Kurtosis of a marker profile: what if a migration event takes time?

Result and conventions

A dopant atom sits immobile, becomes mobile at rate g, diffuses with coefficient D, and returns to the immobile form at rate r. Define L² = D/r, n = gt, ρ = rt and q = kL. The rates are constant and the medium is unbounded. At t = 0 all atoms are immobile at x = 0. The profile counts both forms and has unit area; F(k) is its Fourier transform. For ρ → ∞ at fixed n,

F = exp[−n q²/(1 + q²)]
variance = 2nL²
kurtosis K = 3 + 6/n

The kurtosis gives g, and the variance then gives L.

Where the assumption enters

One completed event displaces the atom with density exp(−|x|/L)/(2L), whose transform is 1/(1 + q²). If events take no time, their number is Poisson distributed with mean n, and summing over that number gives F. But an event lasts 1/r on average. Meanwhile the atom cannot start another, and at time t some events are unfinished. Both effects enter at order 1/ρ.

First correction

Let S and M be the transforms of the immobile and mobile parts, so F = S + M:

dS/dt = −gS + rM
dM/dt = gS − r(1 + q²)M
S(0) = 1, M(0) = 0

Solutions exp(−μt) require

μ² − [g + r(1 + q²)]μ + g r q² = 0

At μ = g the left side is −gr, so g lies between the roots. As the roots sum to g + r(1 + q²), the larger one, μ₂, exceeds r(1 + q²). Its term decays faster than exp(−ρ) and drops out at every order in 1/ρ. The smaller root is, to first order in g/r,

μ₁ = g[q²/(1 + q²) − (g/r) q²/(1 + q²)³]

Adding the two equations gives dF/dt = −r q² M, which vanishes at t = 0. With F(0) = 1, the weight of the slow term is therefore

μ₂/(μ₂ − μ₁) = 1 + (g/r) q²/(1 + q²)² + …

Since g/r = n/ρ,

ln F = −n q²/(1 + q²) + (n/ρ)[q²/(1 + q²)² + n q²/(1 + q²)³] + …

Comparing with ln F = −κ₂k²/2 + κ₄k⁴/24 − … gives

κ₂ = 2nL²[1 − (n + 1)/ρ]
κ₄ = 24nL⁴[1 − (3n + 2)/ρ]

and K = 3 + κ₄/κ₂² becomes, to first order,

K = 3 + 6/(gt) − 6/(rt)

The excess K − 3 shrinks by the fraction g/r.

Size for a boron marker in germanium

Take a model of a boron marker in proton-irradiated germanium, held at 500 °C for 3600 s. The assumed parameters are g = 5 × 10⁻⁴ s⁻¹, r = 0.02 s⁻¹ and L = 20 nm. Then n = 1.80 and ρ = 72.

Kurtosis, events without duration: 6.33
Kurtosis, first correction included: 6.25
Reduction of K − 3: 2.5 %
Reduction of the variance: 3.9 %

Reading these corrected moments with the uncorrected formulas shifts both parameters. To first order, g comes out too large by the fraction g/r, here 2.5 %. L comes out too small by the fraction (1 + 2n)/(2ρ), here 3.2 %, so the model's 20 nm is read as 19.4 nm. These sizes belong to the assumed rates.

Return rate r is varied in the plot of the kurtosis, with g = 5 × 10⁻⁴ s⁻¹ and t = 3600 s held fixed. At the assumed r = 0.02 s⁻¹ the first correction nearly coincides with the full solution of the rate equations, and both approach the value for events without duration as r grows. Toward small r the full kurtosis also drops, but the first correction overstates the drop.

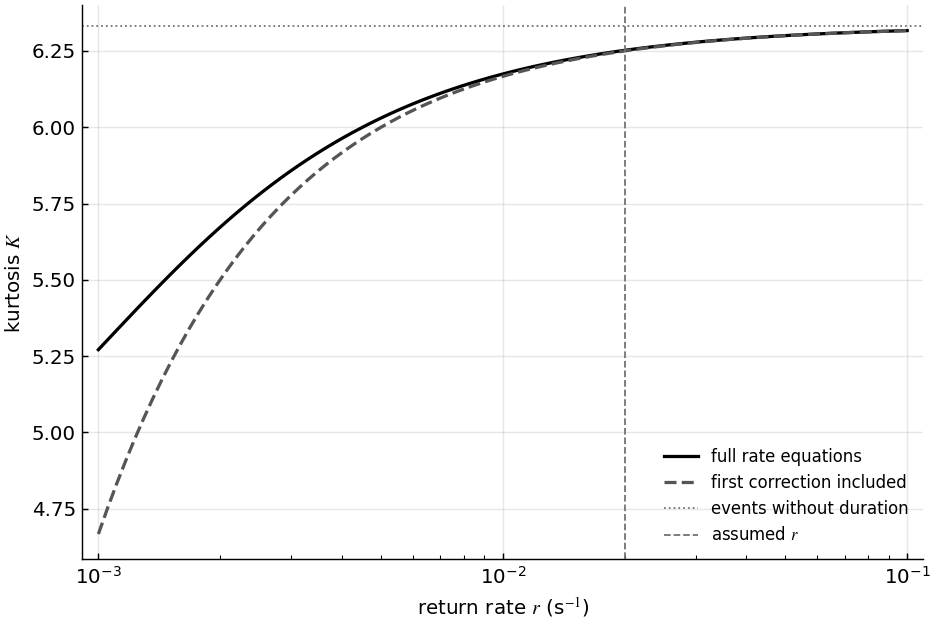

